Absorber trimming beside a buried phase defect

Conventions. Fields carry the time factor exp(+iωt), so a longer optical path gives a more negative phase. Amplitudes are relative to the field reflected by the undisturbed, uncovered multilayer, which is set to 1. "In-phase" means the real part on this scale and "quadrature" the imaginary part. The absorber reflects t = ρ exp(iψ), with 0 ≤ ρ < 1. An asterisk denotes the complex conjugate.

The model uses a thin mask, scalar fields, and coherent illumination by a plane wave at normal incidence. Areas are written on the image scale: mask areas divided by the square of the reduction ratio.

Problem 1. The field error of two small patches

A flat-bottomed pit of depth d runs through all layers of the multilayer without changing their spacing. It occupies an area Ad in the open region next to an absorber edge. Absorber is removed from a neighbouring area Ac, exposing undisturbed multilayer. Both patches, and the distance between them, are so small that the amplitude point-spread function h is constant across them. Find the phase φ of the pit and the change in the image field relative to a defect-free, untrimmed mask.

Solution. Light reflected in the pit travels down and up the extra depth d in vacuum. The added path is 2d, so with the chosen time factor

φ = −4πd/λ.

The pit shifts the phase and leaves the modulus unchanged, so its local amplitude is exp(iφ).

The image field is the convolution of the mask amplitude with h. The difference between the two image fields is therefore the convolution of h with the difference between the two mask amplitudes. That difference is exp(iφ) − 1 on the pit and 1 − t on the trimmed patch. With h constant across the patches, which are placed at the origin,

δE(r) = S h(r),
S = Ad [exp(iφ) − 1] + Ac (1 − t).

The shapes of the patches have dropped out. The complex area S carries the whole error.

Problem 2. The trim condition

Choose Ac so that the in-phase part of S vanishes.

Solution. Separate S into real and imaginary parts:

Re S = −Ad (1 − cos φ) + Ac (1 − ρ cos ψ),
Im S = Ad sin φ − Ac ρ sin ψ.

Setting Re S = 0 gives

Ac = Ad (1 − cos φ) / (1 − ρ cos ψ).

Because ρ < 1, the denominator is positive. The numerator is positive unless φ is a multiple of 2π. The required change is thus a removal of absorber for pits and bumps alike: cos φ does not depend on the sign of φ.

For an opaque absorber, ρ = 0, the condition becomes Ac = Ad (1 − cos φ). A defect with φ = ±π then needs a trim of twice its own area.

Problem 3. The quadrature error that remains

Let Q be the value of Im S after the trim of Problem 2. Find when Q vanishes, for φ not a multiple of 2π.

Solution. Insert Ac into Im S:

Q = Ad [sin φ (1 − ρ cos ψ) − (1 − cos φ) ρ sin ψ] / (1 − ρ cos ψ).

Use sin φ = 2 sin(φ/2) cos(φ/2) and 1 − cos φ = 2 sin²(φ/2). The terms in ρ combine into the cosine of a difference:

Q = 2 Ad sin(φ/2) [cos(φ/2) − ρ cos(ψ − φ/2)] / (1 − ρ cos ψ).

Since sin(φ/2) ≠ 0, the error vanishes if and only if

ρ cos(ψ − φ/2) = cos(φ/2).

The left side cannot exceed ρ in modulus. A full cancellation therefore requires

ρ ≥ |cos(φ/2)|.

If this inequality holds with ρ > 0, some absorber phase ψ satisfies the equality. If it fails, no choice of ψ does. The trim area is one real parameter, whereas S = 0 consists of two real equations; the second one restricts the absorber itself.

Problem 4. What the quadrature error does through focus

Absorber fills the half-plane x < 0 and open multilayer the half-plane x > 0, with both patches at the origin on the edge. The pupil is a uniformly transmitting disc of spatial-frequency radius NA/λ, where NA is the image-side numerical aperture. Defocus z, positive along the direction of propagation, is treated paraxially. Find the intensity change δI at the origin, in units of the clear-field intensity.

Solution. First find the background field E₀. The point-spread function is even in x at every z, and its integral over the plane is 1 after removal of the common propagation phase. Each half-plane contributes half of its own amplitude, so

E₀ = (1 + t)/2 at every z.

Next find h at the origin. With the chosen time factor, defocus multiplies the pupil by exp(iπλzf²), where f is the spatial frequency. Define

θ = πz NA²/(2λ), K = π NA²/λ², s = sin θ/θ,

with s = 1 at θ = 0. Putting f = u NA/λ,

h(0, z) = K ∫₀¹ 2u exp(2iθu²) du = K s exp(iθ).

The intensity change is |E₀ + δE|² − |E₀|², so for any S

δI = K s Re[(1 + t*) S exp(iθ)] + K² s² |S|².

After the trim, S = iQ, and this becomes

δI(z) = −Q K s [sin θ + ρ sin(θ − ψ)] + (Q K s)².

In focus the result is

δI(0) = Q K ρ sin ψ + (Q K)².

The first term arises because the background at the edge has a quadrature part of its own, ρ sin ψ/2. Cancelling the in-phase field error therefore does not by itself restore the intensity at best focus.

The difference between opposite defocus settings is

δI(z) − δI(−z) = −2 Q K s sin θ (1 + ρ cos ψ).

The last bracket is positive. For 0 < |θ| < π the difference vanishes if and only if Q = 0. A remaining quadrature error thus makes the edge intensity respond unequally to the two directions of defocus.

Problem 5. A deep pit

A pit has φ = −2 rad, taken without added multiples of 2π, and a mask-side area of 160 nm². The wavelength is 13.5 nm, the image-side numerical aperture 0.33, and the reduction ratio 4:1. The absorber is a model with assumed relative amplitude ρ = 0.2 and assumed phase ψ = 2.5 rad. Find the pit depth, the trim area and the remaining error, then compare the edge intensity before and after trimming at focus and at z = ±40 nm.

Solution. Problem 1 gives the depth

d = −φλ/(4π) = 2.15 nm.

The trim condition gives

Ac/Ad = (1 − cos φ)/(1 − ρ cos ψ) = 1.22,

which is a mask-side trim area of 195 nm². The same ratio holds on either scale, since both areas are divided by the same factor.

The in-phase error is now zero. The quadrature error is

Q/Ad = sin φ − (Ac/Ad) ρ sin ψ = −1.06.

Before trimming it was sin φ = −0.909. Here the trim contributes a quadrature term of the same sign as that of the pit, so the modulus of the quadrature error grows.

Could another absorber phase remove it at the same ρ? Problem 3 requires ρ ≥ |cos(φ/2)| = 0.540. The assumed ρ is smaller, so no value of ψ gives full cancellation.

For the intensity, convert the areas to the image scale and use Problem 4. The untrimmed case has S = Ad [exp(iφ) − 1], and the trimmed case has S = iQ. At the positive defocus θ = 0.507. The changes δI, in units of the clear-field intensity, are:

z = −40 nm: untrimmed −0.0247, trimmed −0.00936
z = 0: untrimmed −0.0234, trimmed −0.00198
z = +40 nm: untrimmed −0.0143, trimmed 0.00611

Trimming reduces the modulus of the edge error at all three settings. It does not flatten the response to focus: the trimmed error is negative at −z and positive at +z. The difference δI(z) − δI(−z) changes from 0.0104 before trimming to 0.0155 after it.

Defocus z is varied in the plot of the edge intensity change δI before and after trimming, with φ = −2 rad, a mask-side pit area of 160 nm², ρ = 0.2 and ψ = 2.5 rad held fixed. The untrimmed error stays negative over the plotted range, while the trimmed error changes sign slightly on the positive side of focus. Towards the positive end of the range the trimmed error is the larger of the two in modulus, so the benefit of the trim does not extend to every defocus.

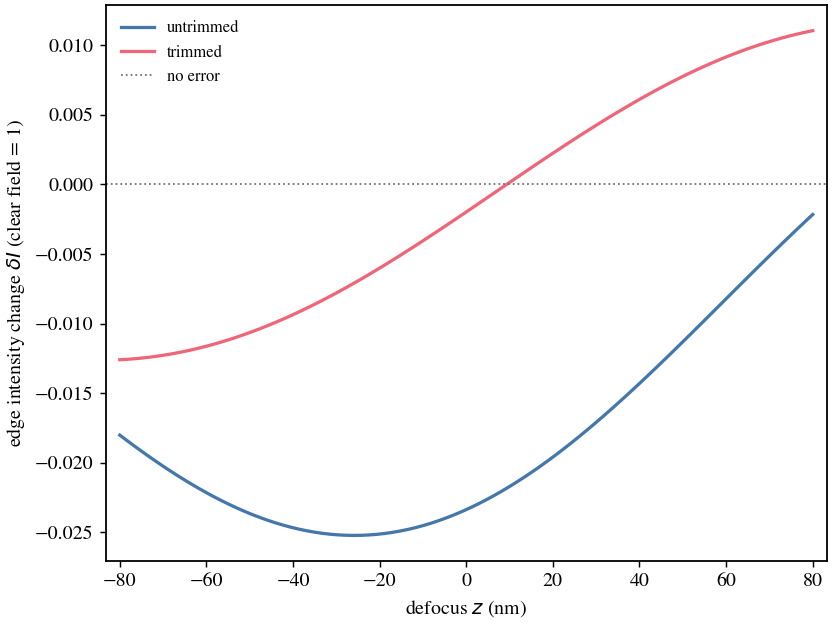

For this model, the trim condition repairs the in-phase amplitude of the deep pit while increasing the asymmetry between the two sides of focus. Removing that asymmetry requires Q = 0, which trimming this absorber to the in-phase condition cannot provide.